\section*{Premises and conventions}

I work with small strains, in static equilibrium and without body forces. The cell $\Omega$ is a bounded, connected domain with Lipschitz boundary, volume $V$ and outward unit normal $n$. Where I speak of periodic conditions it is a parallelepiped. Components are Cartesian, repeated indices are summed, $A:B=A_{ij}B_{ij}$, and $\langle\cdot\rangle$ is the volume mean over $\Omega$.

The phases are perfectly bonded, so the displacement $u$ and the traction $t_i=\sigma_{ij}n_j$ are continuous across every interface. The stress is symmetric with $\partial_j\sigma_{ij}=0$ inside each phase, and the strain is compatible:
\begin{equation}
\varepsilon_{ij}(u)=\tfrac12(\partial_j u_i+\partial_i u_j).
\end{equation}
I do not yet connect $\sigma$ with $\varepsilon$. Both are square-integrable. If they are not smooth up to the surface, I read surface integrals as the trace pairing defined by the divergence theorem.

\section*{Average theorems}

I apply the divergence theorem phase by phase. Each interface is met twice with opposite normals, so continuity of $u$ and $t$ cancels its contributions and leaves the outer surface. For the strain this gives
\begin{equation}
\langle\varepsilon_{ij}\rangle=\frac1{2V}\oint(u_in_j+u_jn_i)\,dS .
\end{equation}
For the stress, equilibrium gives $\partial_k(\sigma_{ik}x_j)=\sigma_{ij}$, hence
\begin{equation}
\langle\sigma_{ij}\rangle=\frac1V\oint t_ix_j\,dS .
\end{equation}
For the work, $\partial_k(\sigma_{ik}u_i)=\sigma_{ik}\partial_ku_i=\sigma:\varepsilon$, where the last step uses the symmetry of $\sigma$. Hence
\begin{equation}
\langle\sigma:\varepsilon\rangle=\frac1V\oint t_iu_i\,dS .
\end{equation}

\section*{Hill's lemma}

Write $\Sigma=\langle\sigma\rangle$ and $E=\langle\varepsilon\rangle$. I claim
\begin{equation}
\langle\sigma:\varepsilon\rangle-\Sigma:E
=\frac1V\oint(t_i-\Sigma_{ik}n_k)(u_i-E_{ij}x_j)\,dS .
\end{equation}
To prove it I expand the product on the right into four integrals:
\begin{align}
\frac1V\oint t_iu_i\,dS&=\langle\sigma:\varepsilon\rangle,\\
-\frac1V\oint t_iE_{ij}x_j\,dS&=-E_{ij}\langle\sigma_{ij}\rangle=-\Sigma:E,\\
-\frac1V\oint\Sigma_{ik}n_ku_i\,dS&=-\Sigma_{ik}\langle\partial_ku_i\rangle=-\Sigma:E,\\
\frac1V\oint\Sigma_{ik}n_kE_{ij}x_j\,dS&=\Sigma_{ik}E_{ij}\delta_{jk}=\Sigma:E .
\end{align}
The third line uses the symmetry of $\Sigma$, which removes the mean rotation. The fourth uses $\oint x_jn_k\,dS=V\delta_{jk}$. The sum is the left side of the claim.

\section*{Three conditions that remove the boundary integral}

\textbf{D, affine displacement.} Let $u=\bar E x$ on $\partial\Omega$ with $\bar E$ symmetric. The strain theorem gives $E=\bar E$, so the second factor in Hill's lemma is zero.

\textbf{T, uniform traction.} Let $t=\bar\Sigma n$ on $\partial\Omega$ with $\bar\Sigma$ symmetric. The stress theorem gives $\Sigma=\bar\Sigma$, so the first factor is zero.

\textbf{P, periodic.} Let $u=\bar Ex+w$, with $w$ equal and $t$ opposite at corresponding points of opposite faces. Since $n$ changes sign between these faces, $\oint w_in_j\,dS=0$ and $E=\bar E$. The integrand is then $(t-\Sigma n)\cdot w$. Its first factor changes sign between opposite faces and its second does not, so the faces cancel in pairs.

In all three cases the Hill--Mandel condition holds:
\begin{equation}
\langle\sigma:\varepsilon\rangle=\langle\sigma\rangle:\langle\varepsilon\rangle .
\end{equation}
The argument also holds if $\sigma$ comes from one loading and $\varepsilon$ from another, provided both loadings are of the same type.

\section*{Direct and energetic stiffness coincide}

Now I add linear elasticity, $\sigma=C(x):\varepsilon$. The local stiffness $C$ has the minor and major symmetries, is bounded and is uniformly positive definite; $S=C^{-1}$ is the local compliance. By Korn's inequality and the Lax--Milgram theorem each of the three problems has a solution with unique strain. The solution is linear in the load, so I can define
\begin{equation}
\Sigma=C_D:E,\qquad \Sigma=C_P:E,\qquad E=S_T:\Sigma .
\end{equation}

Take two loadings $a,b$ of type D or P. The major symmetry of $C$ gives $\langle\sigma^a:\varepsilon^b\rangle=\langle\sigma^b:\varepsilon^a\rangle$. Applying Hill--Mandel to both sides,
\begin{equation}
E^b:C_X:E^a=E^a:C_X:E^b,\qquad X=D,P,
\end{equation}
so $C_X$ has the major symmetry. The same steps show that $S_T$ has it. Moreover $\Sigma:S_T:\Sigma=\langle\sigma:S:\sigma\rangle$, which vanishes only if $\sigma=0$ almost everywhere and hence $\Sigma=0$. So $S_T$ is positive definite and $C_T=S_T^{-1}$ exists.

Setting $a=b$, I find for $X=D,P,T$
\begin{equation}
\langle\varepsilon:C:\varepsilon\rangle=E:C_X:E .
\end{equation}
The left side defines the energetic stiffness, the right side contains the direct one. A quadratic form fixes its symmetric tensor, so the two definitions agree.

\section*{Ordering of the apparent stiffnesses}

For a given mean strain $E$ I define three classes of displacement:
\begin{align}
\mathcal V_D(E)&=\{v:\ v=Ex\ \text{on}\ \partial\Omega\},\\
\mathcal V_P(E)&=\{v:\ v-Ex\ \text{periodic}\},\\
\mathcal V_T(E)&=\{v:\ \langle\varepsilon(v)\rangle=E\}.
\end{align}
Let $u$ solve the problem of type $X$ with mean strain $E$; for T the load is $\Sigma=C_T:E$. Let $v\in\mathcal V_X(E)$ and $d=v-u$. Then
\begin{equation}
\langle\varepsilon(v):C:\varepsilon(v)\rangle
=E:C_X:E+2\langle\sigma:\varepsilon(d)\rangle+\langle\varepsilon(d):C:\varepsilon(d)\rangle .
\end{equation}
In each class $\langle\varepsilon(d)\rangle=0$, so Hill's lemma reduces the cross term to
\begin{equation}
\langle\sigma:\varepsilon(d)\rangle=\frac1V\oint(t-\Sigma n)\cdot d\,dS=0 .
\end{equation}
It vanishes because $d=0$ on the surface for D, because opposite faces cancel for P, and because $t=\Sigma n$ for T. The last term of the expansion is non-negative, therefore
\begin{equation}
E:C_X:E=\min_{v\in\mathcal V_X(E)}\langle\varepsilon(v):C:\varepsilon(v)\rangle .
\end{equation}
A field that vanishes on the boundary is periodic there, and a periodic fluctuation has zero mean strain. Hence $\mathcal V_D\subset\mathcal V_P\subset\mathcal V_T$. A minimum over a larger class cannot be higher, so for every symmetric $E$
\begin{equation}
E:C_T:E\le E:C_P:E\le E:C_D:E .
\end{equation}
This is the meaning of $C_T\le C_P\le C_D$, with all three taken on the same cell.

For the illustration I also need the dual estimate. Let $s$ be a symmetric, divergence-free stress with $sn=\Sigma n$ on $\partial\Omega$, and let $\sigma,\varepsilon$ solve problem T. The difference $s-\sigma$ has zero mean and zero surface traction, so Hill's lemma gives $\langle\varepsilon:(s-\sigma)\rangle=0$. Expanding as before,
\begin{equation}
\Sigma:S_T:\Sigma\le\langle s:S:s\rangle .
\end{equation}

\section*{Illustration: SiC spheres in an Al crystal}

My cell is a cube of side $L$ with one centred sphere of radius $a$ and volume fraction $f=0.2$, so $a/L=0.363$. The matrix is single-crystal Al with its cubic axes along the cell edges. The compiled room-temperature constants (D. N. Blaschke) are $C_{11}=106.75$, $C_{12}=60.41$ and $C_{44}=28.34$ GPa. The SiC sphere is modelled as isotropic with an assumed bulk modulus $K_i=220$ GPa and any positive shear modulus. The results are those of this model.

Cell, phases and boundary conditions are invariant under the rotations of the cube. Thus $C_X:I$ is a symmetric tensor with the same invariance, hence a multiple of the unit tensor $I$. I write it as $3K_XI$. The ordering then reads $K_T\le K_P\le K_D$, and trial fields bound its two ends.

Let $b=L/2$, $c=(a/b)^3$ and $D=I-3\hat r\hat r$, with $\hat r=x/r$. The ball $r<b$ fills the fraction $\varphi=\pi/6$ of the cell, so $c=f/\varphi=0.382$. For mean strain $eI$ I choose, with a free number $\tau$,
\begin{equation}
v=\begin{cases}
e\,x,& r>b,\\
e\,[1-\tau+\tau(b/r)^3]\,x,& a<r<b,\\
e\,[1+\tau(1-c)/c]\,x,& r<a .
\end{cases}
\end{equation}
This is continuous and lies in $\mathcal V_D(eI)$. In the shell its strain is $e(1-\tau)I+e\tau(b/r)^3D$. Since $D$ is traceless, the cross term with $I$ vanishes. The direction averages are $\overline{\sum_iD_{ii}^2}=12/5$ and $\overline{\sum_{i<j}D_{ij}^2}=9/5$, so
\begin{equation}
\overline{D:C:D}=12G_V,\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}5 .
\end{equation}
The mean of $(b/r)^6$ over the shell, counted per ball volume, is $(1-c)/c$. With $K_m=(C_{11}+2C_{12})/3$ and $g_V=4G_V/3$, the ball's contribution divided by $9e^2$ and by the ball's volume is $J(K_i,K_m,g_V)$, where
\begin{equation}
J(X_i,X_m,g)=cX_i\Big(1+\tau\frac{1-c}c\Big)^2+(1-c)X_m(1-\tau)^2+g\tau^2\frac{1-c}c .
\end{equation}
For positive arguments this is a convex parabola in $\tau$. Its minimum lies at $\tau=-c(X_i-X_m)/[(1-c)X_i+cX_m+g]$ and has the value
\begin{equation}
H(X_i,X_m,g)=\Big[\frac c{X_i+g}+\frac{1-c}{X_m+g}\Big]^{-1}-g .
\end{equation}

For the lower end I take the stress $pI$ for $r>b$, $p(1-\tau)I-\tfrac12p\tau(b/r)^3D$ in the shell, and $p[1+\tau(1-c)/c]I$ for $r<a$. It is divergence-free, because $D/r^3$ is the gradient of the harmonic field $x/r^3$. Its tractions are continuous, because $D\hat r=-2\hat r$. Here the direction average is
\begin{equation}
\overline{D:S:D}=\frac3{G_R},\qquad \frac1{G_R}=\frac4{5(C_{11}-C_{12})}+\frac3{5C_{44}} .
\end{equation}
With $g_R=4G_R/3$ and $I:S:I=1/K$ in each phase, division by $p^2$ gives $J(1/K_i,1/K_m,1/g_R)$ for the ball. Adding the corners of the cube, which are pure matrix, I obtain
\begin{align}
K_D&\le K_+=\varphi H(K_i,K_m,g_V)+(1-\varphi)K_m,\\
\frac1{K_T}&\le\frac1{K_-}=\varphi H\Big(\frac1{K_i},\frac1{K_m},\frac1{g_R}\Big)+\frac{1-\varphi}{K_m} .
\end{align}

The Al constants give $K_m=75.9$, $G_V=26.27$ and $G_R=26.02$ GPa. The chain becomes
\begin{equation}
89.3\ \text{GPa}\le K_T\le K_P\le K_D\le 91.8\ \text{GPa}.
\end{equation}
A uniform trial stress and an affine trial displacement would give the wider limits 87.3 and 105 GPa. For this model cell, changing among the three boundary conditions therefore changes the apparent bulk modulus by at most 2.6 GPa, and for each condition the mean stress and the stored energy yield the same modulus.

The bounds $K_-$ and $K_+$ lie close together at small $f$, then separate and approach the wider limits as the sphere grows towards the cell faces. All four are plotted against the volume fraction $f$, with the Al constants and $K_i=220$ GPa held fixed; the vertical line marks the cell with $f=0.2$.

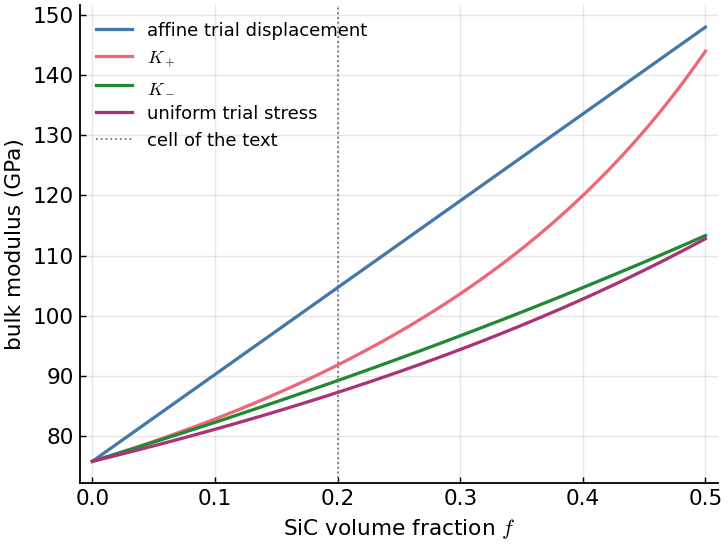

